\section*{Does heating freeze an electron fluid near the Wigner-crystal crossing?}

\textbf{Question.} I am comparing the energies per electron of a Wigner crystal and of an unpolarised fluid in a three-dimensional electron gas. In my model the two curves cross at an assumed $r_s$ of 106. Near the crossing the crystal gains on the fluid by an assumed 0.2 microhartree per unit of $r_s$. Each energy carries an independent statistical error bar of 1 microhartree. How sharply does this locate the melting point? I also have a note, written for two dimensions, saying that spin entropy makes a \emph{warmer} fluid freeze, as long as $kT$ stays below some fraction of the Fermi energy. I want to apply it at 0.2 K, but it sounds backwards to me. Can it be derived in two different ways, and does the fraction carry over to three dimensions?

\bigskip
\textbf{Answer.} Heating does favour the crystal at first, because its loose spins hold more entropy than a degenerate fluid. The argument carries over to three dimensions, but the fraction changes from 0.211 to 0.140. Your error bars locate the crossing to within 7.07 in $r_s$. The derivations follow, after the conventions they share.

\subsection*{Conventions and the result}

Let $d$ be 2 or 3. The length $r_s a_0$ is the radius of the disc ($d=2$) or sphere ($d=3$) that holds one electron on average. All energies $E$, free energies $F$ and entropies $s$ are per electron, and $\Delta$ means crystal minus fluid. A rigid uniform background fixes the density. I compare uniform phases at the same $r_s$, so the stable one has the lower $F$. Write
\begin{equation}
\Delta E(r_0)=0,\qquad \Lambda=-\frac{d\,\Delta E}{dr_s}>0 ,
\label{eq:cross}
\end{equation}
so that the crystal wins at $r_s>r_0$ when $T=0$.

\emph{Crystal.} There is one electron per site, and the spins interact through
\begin{equation}
H_s=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,
\label{eq:heis}
\end{equation}
with $z$ neighbours per site and spins in units of $\hbar$. The temperature obeys $|J|\ll kT$, while $kT$ lies far enough below the phonon energies for the thermal phonon terms to be dropped. Zero-point motion is part of $E_c$. Since $H_s$ has zero trace, I take $E_c$ as the mean over all spin states. A bond $\mathbf S_i\cdot\mathbf S_j$ has eigenvalues $1/4$ and $-3/4$, and there are $z/2$ bonds per site, so the true ground state lies at most $3z|J|/8$ below this mean.

\emph{Fluid.} It is a normal, unpolarised Fermi liquid with quasi-particle mass $m^*$ and $E_F^*=\hbar^2k_F^2/2m^*$. I keep its leading thermal term. The number of states inside a Fermi surface of radius $k$ grows as $k^d$, and the quasi-particle velocity is $\hbar k_F/m^*$. The number of quasi-particle levels per unit energy and per electron, both spins together, is therefore
\begin{equation}
g=\frac{d}{k_F}\,\frac{m^*}{\hbar^2k_F}=\frac{d}{2E_F^*} .
\label{eq:g}
\end{equation}

The result to be derived has three parts. An error $\delta E$ in $\Delta E$ displaces the crossing by
\begin{equation}
\delta r_0=\frac{\delta E}{\Lambda} .
\label{eq:err}
\end{equation}
The boundary $r_c(T)$ has the slope
\begin{equation}
\frac{dr_c}{dT}=-\frac{1}{\Lambda}\left[k\ln2-\frac{d\,\pi^2}{6}\,\frac{k^2T}{E_F^*}\right]
\label{eq:slope}
\end{equation}
as long as the thermal change of $\Lambda$, worked out below, is small. The bracket changes sign at
\begin{equation}
kT_*=\frac{6\ln2}{d\,\pi^2}\,E_F^* ,
\label{eq:turn}
\end{equation}
which is 0.211 $E_F^*$ for $d=2$ and 0.140 $E_F^*$ for $d=3$.

\subsection*{First derivation: entropies and a Clapeyron equation}

\emph{Zero temperature.} Near $r_0$ the energy difference is $-\Lambda(r_s-r_0)$ to first order. Suppose the computed difference is off by $\varepsilon$. The apparent crossing then solves
\begin{equation}
-\Lambda(r_s-r_0)+\varepsilon=0 ,
\end{equation}
so it sits at $r_0+\varepsilon/\Lambda$. If $\varepsilon$ has standard deviation $\delta E$, the crossing has standard deviation $\delta E/\Lambda$, which is \eqref{eq:err}. A crystal energy that comes out too high moves the crossing to lower density.

\emph{Crystal entropy.} For $|J|\ll kT$ all $2^N$ spin states of $N$ electrons are equally likely to leading order. Hence
\begin{equation}
s_c=\frac{k}{N}\ln 2^N=k\ln2 .
\end{equation}

\emph{Fluid entropy.} A quasi-particle level at energy $xkT$ from the chemical potential is filled with probability $f=1/(e^x+1)$. It contributes $-k[f\ln f+(1-f)\ln(1-f)]$ to the entropy. Inserting $f$ turns this into
\begin{equation}
k\left[\ln(1+e^{-x})+\frac{x}{e^x+1}\right],
\end{equation}
which is even in $x$. Each of the two terms integrates to $\pi^2/12$ over positive $x$, so the integral over all $x$ is $k\pi^2/3$. There are $g\,kT\,dx$ levels per electron in $dx$, and $g$ is constant across the thermal window to leading order. Therefore
\begin{equation}
s_f=\frac{\pi^2}{3}\,g\,k^2T=\frac{d\,\pi^2}{6}\,\frac{k^2T}{E_F^*} .
\label{eq:sf}
\end{equation}

\emph{The boundary.} On the boundary $\Delta F(r_s,T)=0$, so a step along it satisfies
\begin{equation}
\frac{\partial\Delta F}{\partial r_s}\,dr_c+\frac{\partial\Delta F}{\partial T}\,dT=0 .
\end{equation}
With $\partial\Delta F/\partial T=-\Delta s$ and $\Lambda_T=-\partial\Delta F/\partial r_s$ this becomes
\begin{equation}
\frac{dr_c}{dT}=-\frac{s_c-s_f}{\Lambda_T} .
\label{eq:clap}
\end{equation}
This is a Clapeyron equation with $r_s$ in the place of pressure.

It remains to relate $\Lambda_T$ to $\Lambda$. Equality of mixed derivatives gives $\partial\Lambda_T/\partial T=\partial\Delta s/\partial r_s$. The crystal term $k\ln2$ does not depend on $r_s$, and I drop the terms in $J$ and $dJ/dr_s$. For a fixed ratio $m^*/m_e$, $1/E_F^*$ grows as $r_s^2$. Integrating over temperature then yields
\begin{equation}
\Lambda_T=\Lambda-\frac{d\,\pi^2}{6}\,\frac{(kT)^2}{r_sE_F^*} .
\label{eq:lamT}
\end{equation}
When the last term is small against $\Lambda$, \eqref{eq:clap} reduces to \eqref{eq:slope}. As long as $\Lambda_T$ is positive, the sign of the slope is set by the entropies alone. Their equality gives \eqref{eq:turn}, with $E_F^*$ taken at the density of the boundary point.

\subsection*{Second derivation: partition functions and an explicit boundary}

This route uses no entropy formula and no differential along the boundary. It counts many-body states at fixed electron number, equates the two partition functions, and solves for $r_c$.

\emph{Crystal.} The partition function is $Z_c=e^{-NE_c/kT}\,\mathrm{Tr}\,e^{-H_s/kT}$. Expand the trace in $J/kT$. The first-order term vanishes because $H_s$ has zero trace. In the second-order term, products of different bonds average to zero. For a single bond, three triplet states at $1/4$ and one singlet at $-3/4$ give
\begin{equation}
\left\langle(\mathbf S_i\cdot\mathbf S_j)^2\right\rangle=\frac14\left(3\cdot\frac1{16}+\frac9{16}\right)=\frac3{16} .
\end{equation}
With $z/2$ bonds per site the free energy is
\begin{equation}
F_c=E_c-kT\ln2-\frac{3zJ^2}{64\,kT}+\dots
\label{eq:Fc}
\end{equation}
The last term is dropped for $|J|\ll kT$. The sign of $J$ does not enter at this order.

\emph{Fluid.} Take the $N/2$ quasi-particles of one spin. To leading order the thermal sum depends on the level density near the Fermi surface, so I space the levels evenly, by $D=2/(Ng)$. In an excited state, let the highest particle sit $m_1$ steps above its ground-state place, the next one $m_2$ steps, and so on. Single occupancy requires
\begin{equation}
m_1\ge m_2\ge m_3\ge\dots\ge0 ,
\end{equation}
and the excitation energy is $D(m_1+m_2+\dots)$. Each excited state is thus one partition of an integer into at most $N/2$ parts.

A partition can equally be described by how often each step size occurs. With $q=e^{-D/kT}$, the sum over all partitions factorises into geometric series:
\begin{equation}
Z_{\mathrm{spin}}=\prod_{j\ge1}\frac1{1-q^j} .
\label{eq:part}
\end{equation}
The limit on the number of parts removes the factors with $j>N/2$. For these, $q^j$ is smaller than $e^{-1/(g\,kT)}$, which vanishes exponentially for $kT\ll E_F^*$.

For large $N$ the spacing $D$ goes to zero, and the logarithm of the product becomes an integral over $u=jD/kT$:
\begin{equation}
\ln Z_{\mathrm{spin}}=\frac{kT}{D}\int_0^\infty\!\!-\ln(1-e^{-u})\,du=\frac{\pi^2}{6}\,\frac{kT}{D} .
\end{equation}
The integral follows by expanding the logarithm, which leaves $\sum_n1/n^2=\pi^2/6$.

The two spin species together contribute $\ln Z=(\pi^2/6)\,N g\,kT$. Moving $M$ electrons from one spin to the other costs an energy proportional to $M^2/N$ in a stable unpolarised fluid. About $\sqrt N$ values of $M$ therefore matter, which adds a term of order $\ln N$ to $\ln Z$ and nothing per electron as $N\to\infty$. With \eqref{eq:g},
\begin{equation}
F_f=E_f-\frac{d\,\pi^2}{12}\,\frac{(kT)^2}{E_F^*} .
\label{eq:Ff}
\end{equation}

\emph{Equal weights.} The ratio $Z_c/Z_f=e^{-N\Delta F/kT}$ switches from 0 to infinity at $\Delta F=0$ when $N$ is large. Let $\Delta E=-\Lambda(r_s-r_0)$ hold over the range covered by the shift, and let the crystal energy carry an error $\varepsilon$, which multiplies $Z_c$ by $e^{-N\varepsilon/kT}$. Then $Z_c=Z_f$ gives
\begin{equation}
r_c(T)=r_0+\frac{\varepsilon}{\Lambda}-\frac1\Lambda\left[kT\ln2-\frac{d\,\pi^2}{12}\,\frac{(kT)^2}{E_F^*}\right],
\label{eq:rc}
\end{equation}
with $E_F^*$ at $r_c$. Without the thermal bracket this is \eqref{eq:err}. Differentiating with $E_F^*$ held fixed gives \eqref{eq:slope}. Letting $E_F^*$ follow $r_c$ moves one more term to the left-hand side and replaces $\Lambda$ by the $\Lambda_T$ of \eqref{eq:lamT}, so the two routes agree beyond the simple formula as well.

\emph{Heating at fixed density.} Equations \eqref{eq:Fc} and \eqref{eq:Ff} also answer the ``backwards'' worry directly. At fixed $r_s$,
\begin{equation}
\Delta F=\Delta E-kT\ln2+\frac{d\,\pi^2}{12}\,\frac{(kT)^2}{E_F^*} ,
\end{equation}
a parabola in $T$ with its minimum at $T_*$. The minimum lies below $\Delta E$ by
\begin{equation}
\frac{3(\ln2)^2}{d\,\pi^2}\,E_F^* .
\label{eq:gain}
\end{equation}
If $\Delta E$ is positive but smaller than this, and the crossing falls where $|J|\ll kT$, the fluid freezes on heating before $T_*$ is reached. If $\Delta E$ is larger, the crystal does not become stable at that density within these premises.

\subsection*{Your three-dimensional numbers}

For the fluid I assume a mass ratio $m^*/m_e$ of 1. For the crystal I assume $J$ equal to 0.001 microhartree and 8 neighbours per site. Everything below belongs to this model.

\begin{itemize}
\item \textbf{Error bar.} Two independent errors of 1 microhartree combine to $\delta E$ = 1.41 microhartree. Equation \eqref{eq:err} gives $\delta r_0$ = 7.07. The spin ground state displaces the crossing by at most 0.015.
\item \textbf{Fermi energy.} At the crossing $E_F^*$ is 164 microhartree. At that density $T_*$ is 7.27 K, and the gain \eqref{eq:gain} is 7.98 microhartree.
\item \textbf{Slope.} At 0.2 K the thermal energy $kT$ is 0.633 microhartree. Equation \eqref{eq:slope} gives a slope of −10.7 per kelvin. With $\Lambda_T$ in place of $\Lambda$ it is −10.7 per kelvin.
\item \textbf{Shift.} Solving \eqref{eq:rc} with $\varepsilon=0$ puts the boundary at $r_s$ = 103.8, which is 2.17 below the crossing.
\end{itemize}

The shift at 0.2 K is smaller than the error bar on the crossing. The two become equal when $\Delta F=0$ at $r_s=r_0-\delta r_0$, where $\Delta E=\delta E$. The smaller root of that quadratic is
\begin{equation}
kT=\frac{2E_F^*}{\pi^2}\left[\ln2-\sqrt{(\ln2)^2-\frac{\pi^2\,\delta E}{E_F^*}}\,\right],
\end{equation}
with $E_F^*$ at $r_0-\delta r_0$. This gives 0.671 K. Below that temperature your error bars exceed the Pomeranchuk shift. Reducing both energy errors by a common factor reduces $\delta r_0$ by the same factor and leaves the thermal shift unchanged.

Solving \eqref{eq:rc} with $\varepsilon=0$ at each temperature gives the plotted boundary $r_c(T)$, with $r_0$ = 106, $\Lambda$ = 0.2 microhartree and $m^*/m_e$ = 1 held fixed. The crystal is stable above the curve, which falls on heating, so a fluid just below $r_0$ freezes when warmed. The curve stays within the error bar $\delta r_0$ of the crossing until it meets the lower edge at 0.671 K.

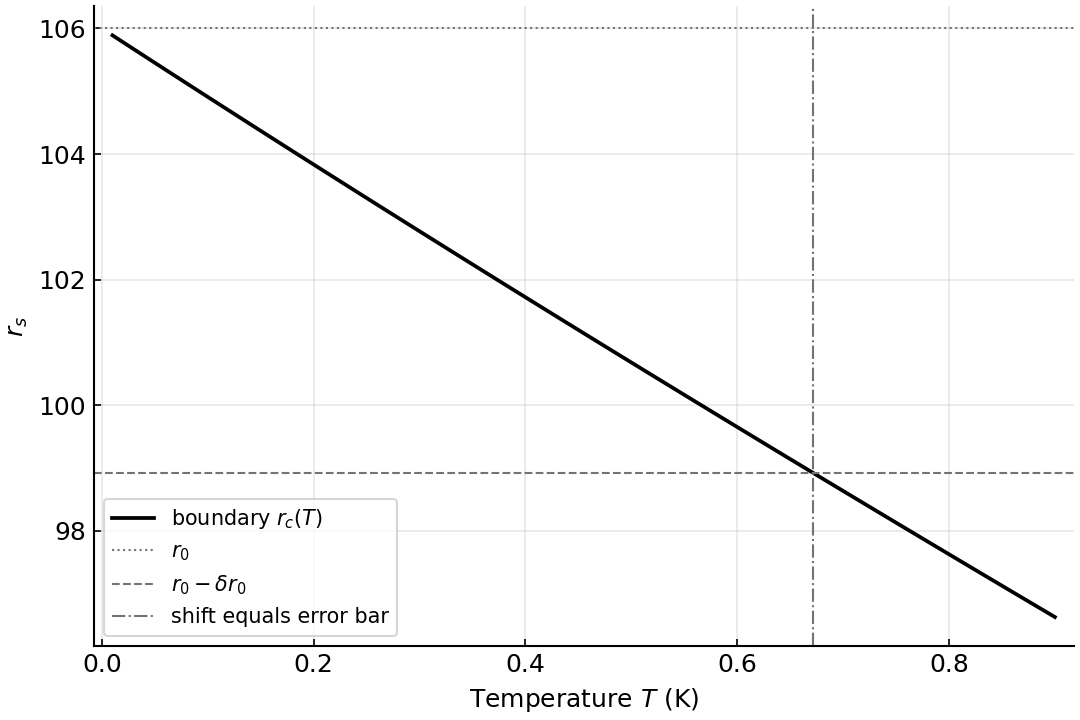

\subsection*{What each route assumes}

\textbf{Both routes} compare uniform phases at equal density on a rigid background. Both take an unpolarised normal Fermi liquid with its leading thermal term, a crystal with $|J|\ll kT$, and no thermal phonons. Applying \eqref{eq:turn} or \eqref{eq:gain} extends these premises up to $T_*$.

\textbf{The first route} assumes that $\Delta F$ is differentiable along the boundary, that quasi-particle levels are filled independently with Fermi probabilities, and that the spin states are equally likely. It needs the local slope $\Lambda_T$ at a boundary point, and its finite-temperature part does not require $\Delta E$ to be a straight line. The form \eqref{eq:lamT} adds a fixed ratio $m^*/m_e$.

\textbf{The second route} assumes the spin Hamiltonian \eqref{eq:heis}, an evenly spaced ladder of levels near the Fermi surface, and a positive energy cost for spin imbalance. It works at fixed electron number. Its explicit boundary \eqref{eq:rc} also needs $\Delta E$ to be linear between $r_c$ and $r_0$. In return it gives the displacement itself, where the first route gives the slope.